A transistor whose threshold voltage drifts under a steady gate voltage raises a practical question: will the drift level off, or will it keep growing as a power law $Ct^b$ of the stress time $t$? The two explanations part company strongly after years. The plan here is to separate them within hours, by changing one thing: the noise of the readings.

The drawing comes from a calculated model device, with values roughly like those of an indium-gallium-zinc-oxide transistor. Its drift does level off, at $A = 10$ V. Each orange dot stands for a whole stress run, with ten readings per decade of time. The distance from a dot to a power law on the white line compares their readings at the same times: square the differences, add them, take the root. The line holds every power law, so a dot's orange stem is the part of the drift that no choice of $C$ and $b$ can imitate.

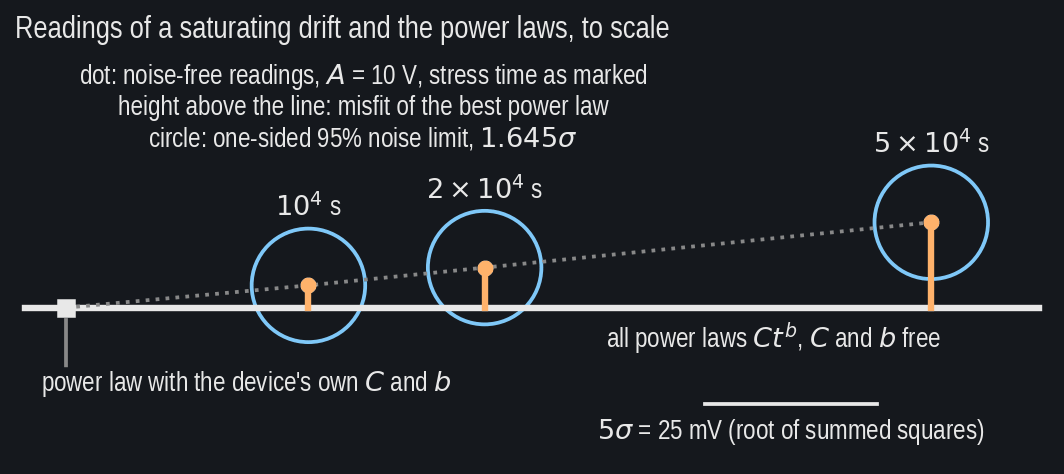

Start at the white square and go to the middle dot. Measured with the scale bar, the journey is about 60 mV sideways, but only about a tenth of that upwards. The sideways part is lost to the experimenter, because a slightly different power law reproduces it. Only the stem can reveal the levelling-off, and it has to compete with the noise, whose limit is the circle's radius, $1.645\sigma$. Here $\sigma = 5$ mV is the noise of one reading. Just one of the three circles stays clear of the white line.

**Prediction: halve the noise to 2.5 mV and leave everything else alone.**

- The dots, the stems and the dotted path will not move, since they were computed without noise.
- The scale bar will keep its length and its 25 mV, but its label will change from $5\sigma$ to $10\sigma$.
- All circles will shrink to half their radius. The middle stem is now about 0.7 of a radius; it will become about 1.4 radii, and that circle will lift off the line. The left-hand stem, now about 0.4 of a radius, will reach only 0.8, so its circle will still cut the line.

The middle dot will then stand in nearly the same proportion to its circle as the right-hand dot does today. Halving the noise should therefore do almost as much for this test as making the stress 2.5 times longer.

**The measurement.** Stress the device for $2\times10^4$ s, under six hours. At each planned time take four quick readings, centred on that time, and average them. If their noise is independent, the average has half the noise of a single reading, because $1/\sqrt4 = 1/2$.

Then fit the averages twice: once with a power law, and once with a levelling-off curve in which $1/A$ is also free and may take either sign. Divide each sum of squared residuals by the new $\sigma^2$. Reject the power law if its result is worse by more than $1.645^2 \approx 2.71$ and the fitted $1/A$ is positive.

**What each explanation predicts.** If the drift is truly a power law, its noise-free point lies on the white line, and noise alone will cause a false rejection in about 5% of runs. If the device behaves like the one drawn, the middle stem will be $1.4 \times 1.645\sigma \approx 2.3\sigma$ long, about $0.7\sigma$ beyond the limit. On a bell curve, that means rejection in roughly three runs out of four. With the present noise the same stem falls about $0.5\sigma$ short of the limit, and only about three runs in ten would succeed.

A computer can check these rates first: add random noise to the calculated readings a few hundred times and count the rejections.

In the laboratory, temperature needs its own control. For a similar model device, estimates give a change of 7 to 12 mV in the last reading if it warms steadily by 1 K during a $10^4$ s stress, depending on how the drift is assumed to respond. Averaging four readings does not shrink such an error, because all four share it. Warming can hide the levelling-off and cooling can exaggerate it, so record the temperature throughout and hold it steady to well within 1 K.

A rejection would then count against the pure power law. It would not yet establish the final value of the drift, because different levelling-off formulas can begin with the same bend.